# How far can you trust constant mobility?

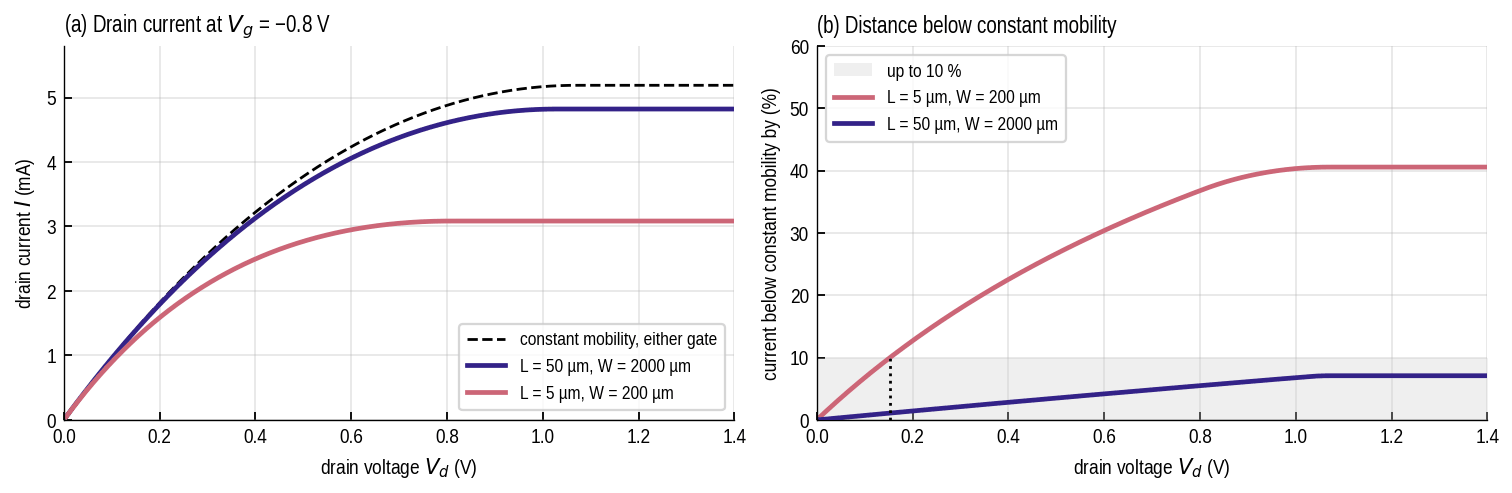

The curves are calculated for a transistor made of an invented semiconductor. A metal gate lies on a thin conducting channel, and its voltage $V_g$ sets how much of the channel's thickness conducts. The simple formula for the drain current assumes constant mobility: electron velocity grows in proportion to the electric field. The solid curves let the velocity level off towards a maximum at high field.

Both gates have the same ratio of width $W$ to length $L$, so they share one dashed curve in panel (a). Panel (b) shows how far each solid curve lies below it, as a percentage of the dashed value. The dotted line marks where the 5 µm gate leaves the 10 % band.

**A third transistor has $L$ = 10 µm and $W$ = 400 µm, with the same channel and gate voltage. Starting from zero, over what range of drain voltage does its current stay within 10 % of the simple formula?**

**A.** Up to the dotted line, because $W/L$ is unchanged.

**B.** At every drain voltage, because the current levels off before the gap reaches 10 %.

**C.** Up to twice the voltage of the dotted line, because the gate is twice as long.

**D.** Up to four times the voltage of the dotted line, because the gate area is four times as large.

## Answer: C

Read the foot of the dotted line and double it: the range runs from zero to about 0.3 V.

What slows the electrons is the field, and its average along the channel is $V_d/L$. In this model, until the current saturates, the velocity limit divides the simple current by

$$1+\frac{\mu V_d}{v_\text{sat}L},$$

where $\mu$ is the low-field mobility and $v_\text{sat}$ the maximum velocity. Two gates with equal $V_d/L$ therefore have equal percentage gaps. A 10 % gap means that the added term is $1/9$. With $v_\text{sat}/\mu$ = 0.275 V/µm here, the simple formula is good to 10 % as long as

$$\frac{V_d}{L}\le\frac{0.275}{9}\ \text{V/µm}\approx 0.031\ \text{V/µm}.$$

For 10 µm, that gives 0.31 V.

## Why the other options fail

**A.** Equal $W/L$ gives equal currents only in the simple formula. At the dotted line, the 10 µm gate has the average field that the 5 µm gate has at half that voltage. Follow the salmon curve back to there: the gap is only about 5 %, so half of the usable range would be given away.

**B.** This describes the 50 µm gate. Its 10 % point would lie near 1.5 V, but its current levels off at about 1.0 V, and the dark blue curve in (b) ends on a plateau inside the grey band. For that gate, the simple formula is good enough at every drain voltage. The 10 µm gate gets no such rescue: its current levels off somewhere between the voltages at which the two solid curves in (a) do, long after it has passed 0.3 V.

**D.** Area is not what counts. Compare the two curves in (b) at the dotted line: the dark blue one stands at about 1 %, a tenth of the salmon value, for a gate ten times as long but a hundred times as large in area. At four times the dotted voltage, the 10 µm gate would have the gap that the salmon curve shows at twice the dotted voltage, about 18 %.

The limit on $V_d/L$ does not contain the gate voltage, so it carries over to other values of $V_g$ as long as the current has not saturated. The 50 µm gate's freedom at all drain voltages does depend on $V_g$: a more open channel saturates later, which gives the gap more room to grow.

Time and hardware: the run behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
